Limits and scaling of the fold condition in a four-layer device

1. Reduced boundary-value problem

A p-n-p-n device carries a steady current density J from anode to cathode under a prescribed voltage V. Its two outer (emitter) junctions are forward biased. The voltage V₂ of the centre junction is counted positive in reverse bias. One-dimensional steady drift-diffusion is reduced to two coupled transistors under these premises:

(i) Both emitter junctions obey the same law. A diffusion current I = J_s exp(V_E/V_T) and a space-charge recombination current √(J_r I) add up to J. Here V_E is the drop of one emitter junction, V_T = kT/q, and V_E ≫ V_T.
(ii) The bases pass fixed fractions of I to the centre junction. The two fractions add up to a, with a < 2.
(iii) The centre junction has its own reverse current g(V₂) = G V₂ + J_c[1 − exp(−V₂/V_T)], with a leakage conductance G per area.
(iv) Transport from the centre junction back to the emitters is dropped. Reciprocity of linear base transport gives its gains as the base fractions times J_s/J_c, so this is the limit J_s/J_c → 0.
(v) Ohmic drops in the neutral layers, avalanche multiplication and the dependence of a on voltage are left out.

Continuity at the centre junction and the sum of the drops give

J = aI + g(V₂),  V = 2V_E + V₂.

Let A = a dI/dJ be the sum of the small-signal common-base gains of the npn and pnp transistors at fixed V₂. Let r = 2 dV_E/dJ and g′ = dg/dV₂. Differentiating both equations gives

dV/dJ = r + (1 − A)/g′.

A fold of the terminal characteristic therefore requires

A = α_npn + α_pnp = 1 + r g′.

Both r and g′ are positive, so A exceeds 1 at every fold. The condition A = 1 marks an extremum of V₂. It becomes the condition for an extremum of V when r g′ → 0.

2. Dimensional analysis

The eight quantities J, V, J_r, J_s, J_c, G, V_T and a contain two independent dimensions, current density and voltage. They form six groups: J/J_r, V/V_T, J_s/J_r, J_c/J_r, G V_T/J_r and a. The equations reduce this number further. Set I = J_r x², so that J = J_r(x² + x). Then

A = 2ax/(2x + 1).

For a ≤ 1 this stays below 1, dV/dJ is positive, and each voltage has one state. For a > 1 define

b = a − 1, ξ = bx, y = V₂/V_T,
λ = bGV_T/J_r, δ = bJ_c/J_r, K = 2 ln[J_r/(b²J_s)].

The problem becomes

ξ − ξ² = λy + δ(1 − e^(−y)),
V/V_T = K + 4 ln ξ + y,
J/J_r = ξ/b + ξ²/b².

The shape of V against ξ depends on λ and δ alone, and J_s shifts the voltage. The right side of the first equation increases with y, so each ξ fixes one y and one V. Stepping in ξ thus traces the whole characteristic, whereas a Newton step at prescribed V has a vanishing derivative at a fold.

3. Number of steady states

Differentiating V/V_T and eliminating e^(−y) gives

d(V/V_T)/dξ = S/[ξ(λ + δe^(−y))],
S = 2ξ² − 3ξ + 4δ + 4λ(1 + y).

At a fold S = 0 and dy/dξ = −4/ξ, hence

dS/dξ = (4ξ² − 3ξ − 16λ)/ξ.

The bracket has one positive root, ξ* = [3 + √(9 + 256λ)]/8. Zeros of S below ξ* are downward crossings, and zeros above it are upward crossings. Two successive crossings cannot have the same direction, so there is at most one on each side. For ξ → 0, y → 0 and S → 4(λ + δ) > 0. For ξ → ∞, S grows as 2ξ².

If S(ξ*) < 0, there are therefore exactly two folds: a maximum V_b (breakover) at the smaller ξ and a minimum V_h (holding) at the larger. Since V runs from −∞ to +∞ in the reduced equations, every voltage with V_h < V < V_b has exactly three steady states. If S(ξ*) > 0, there is no fold and one state. The low-voltage end of this counting is formal; premise (i) restricts physical use to V_E ≫ V_T.

4. Leakage number λ: the breakover fold

Take δ → 0 at fixed λ. At breakover the exponential term drops out, and S = 0 becomes 2ξ² − ξ − 4λ = 0. Thus

ξ_b = [1 + √(1 + 32λ)]/4,  y_b = ξ_b/(2λ) − 2.

Small λ: ξ_b = 1/2 + 4λ + …, and y_b = 1/(4λ) − 16λ + … . The terminal voltage is

V_b = J_r/(4bG) + V_T(K − 4 ln 2 + 16λ + …).

The gain sum at this fold is A = 1 + 8bλ/a + …, so the unity condition is its λ → 0 limit.

Large λ: y_b = 1/√(2λ) − 2 + 1/(8λ) + … . The two regimes meet near λ = 1/32, where the terms under the root are equal. At λ = 1/4, ξ_b = 1 and y_b = 0; for larger λ the centre junction is forward biased at breakover.

For small λ and V ≫ 2V_E, V₂ may be replaced by V to leading order. The blocking and the intermediate state are then

ξ = ½[1 ∓ √(1 − V/V_b)].

They merge with a square-root law at V_b. Well below V_b the blocking current is J = G V₂(1 + aG V₂/J_r + …), whose second term is the first effect of transistor gain.

5. Saturation number δ: the holding fold and the loss of folds

Take λ → 0 and δ → 0 with λ ln(1/δ) → 0. At holding the centre junction is forward biased, with δe^(−y) = ξ² − ξ. Then S = 0 gives ξ_h = 3/2 and e^(−y) = 3/(4δ). Write L = ln[3/(4δ)]. The first corrections are

ξ_h = 3/2 + (4/3)[λ(L − 1) − δ],
V_h/V_T = K + ln(27δ/4) + (4/3)(λL − δ).

The voltage correction follows from the change of y at fixed ξ, because V is stationary in ξ. In the original parameters the leading term is

V_h = V_T ln[27 J_r J_c/(4b³J_s²)].

The gain sum there is A = 3a/(a + 2), which remains above 1 for a > 1 even in this limit. Unity gain therefore does not locate the holding fold.

The leakage shift of ξ_h equals its leading value 3/2 at λ = 9/[8(L − 1)], which sets the crossover. Beyond it, for λ|y_h| ≫ 1, the balance of 2ξ² against 4λ|y| gives ξ_h ≈ √(2λ|y_h|).

For λ → 0 at finite δ there are three ranges:

δ < 1/4: the breakover voltage diverges as y_b ≈ (1/4 − δ)/λ.
1/4 < δ < 9/32: both folds stay at finite voltage, at ξ = [3 ± √(9 − 32δ)]/4.
δ > 9/32: no fold remains, and each voltage has one state.

The folds merge at ξ = 3/4 with y = ln 3. Inserting these values into the λ term of S gives the boundary to first order:

δ_c = 9/32 − λ(1 + ln 3) + … .

6. Gain excess b and the conducting branch

For λ → 0 and δ → 0 the fold currents are

J_b = J_r[1/(4b²) + 1/(2b)],
J_h = J_r[9/(4b²) + 3/(2b)].

Their ratio is (9 + 6b)/(1 + 2b) = 9 − 12b + … for small b, and it tends to 5 for b → 1. The two terms of J_b are equal at b = 1/2. Those of J_h would be equal at b = 3/2, outside the range b < 1. As b → 0, both currents grow as 1/b², the leading breakover voltage grows as 1/b, and V_h grows as −3V_T ln b.

Far above holding define X² = exp(V/V_T − K)/δ. For negligible leakage, expansion of the centre-junction equation gives ξ = X − 1/2 + …, and hence

J = (J_r/b²)[X² − (1 − b)X + …].

Its leading term equals (bJ_s²/J_c) exp(V/V_T).

7. Numbers for a 4H-SiC thyristor model at 500 K

The band gap is E_g = 3.26 eV (compiled value, Deguchi 2016, temperature not stated), assumed here to hold at every temperature used. The assumed saturation currents are J_s = J_s0 exp(−E_g/kT) and J_c = J_c0 exp(−E_g/kT), with J_s0 = 3 × 10⁶ A/cm² and J_c0 = 3 × 10⁹ A/cm². Further assumed parameters are a = 1.2, J_r = 10⁻³ A/cm² and G = 10⁻⁶ A/(V cm²). All results below belong to this model.

Scales:
V_T = 43.1 mV
J_s = 4.15 × 10⁻²⁷ A/cm²
λ = 8.62 × 10⁻⁶
δ = 8.29 × 10⁻²²

Breakover fold:
V_b = 1254.8 V, of which J_r/(4bG) supplies 1250.0 V
J_b = 8.75 mA/cm²
A − 1 = 1.15 × 10⁻⁵

Holding fold:
V_h = 2.91 V
J_h = 63.8 mA/cm²
A = 1.125

Both λ and δ lie in the small regime. The breakover crossover λ = 1/32 would require G = 0.00363 A/(V cm²). The holding crossover lies at λ = 0.0238.

At V = 3.2 V the three steady states carry

blocking: J = 1.19 × 10⁻⁷ A/cm²
intermediate: J = 0.0300 A/cm²
conducting: J = 148 A/cm²

Inserting the thermally activated saturation currents into V_h gives

V_h = E_g/q + V_T ln[27 J_r J_c0/(4b³J_s0²)].

With J_r and the prefactors assumed independent of temperature, dV_h/dT = −0.705 mV/K. The leading breakover term J_r/(4bG) does not change with temperature if G is also held fixed.

The same assumptions let δ rise with temperature. To leading order in λ, the two folds merge where δ = 9/32:

T_c = E_g/{k ln[32bJ_c0/(9J_r)]} = 1330 K.

Below this temperature the model has a voltage interval with three steady states; above it, each voltage has one.

How does leakage change the voltage interval with three steady states? The terminal voltage V is plotted against J for three conductances G, all larger than the 10⁻⁶ A/(V cm²) used above, with T = 500 K, a = 1.2, J_r = 10⁻³ A/cm² and the saturation currents held fixed. A larger G lowers the breakover maximum strongly and shifts the holding minimum much less, so the interval narrows, but the line at V = 3.2 V still meets each curve three times.

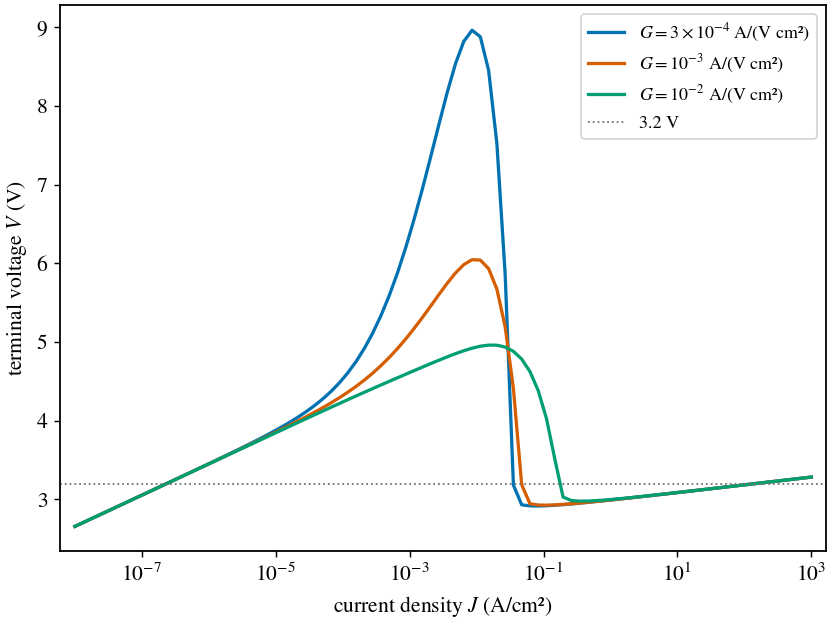

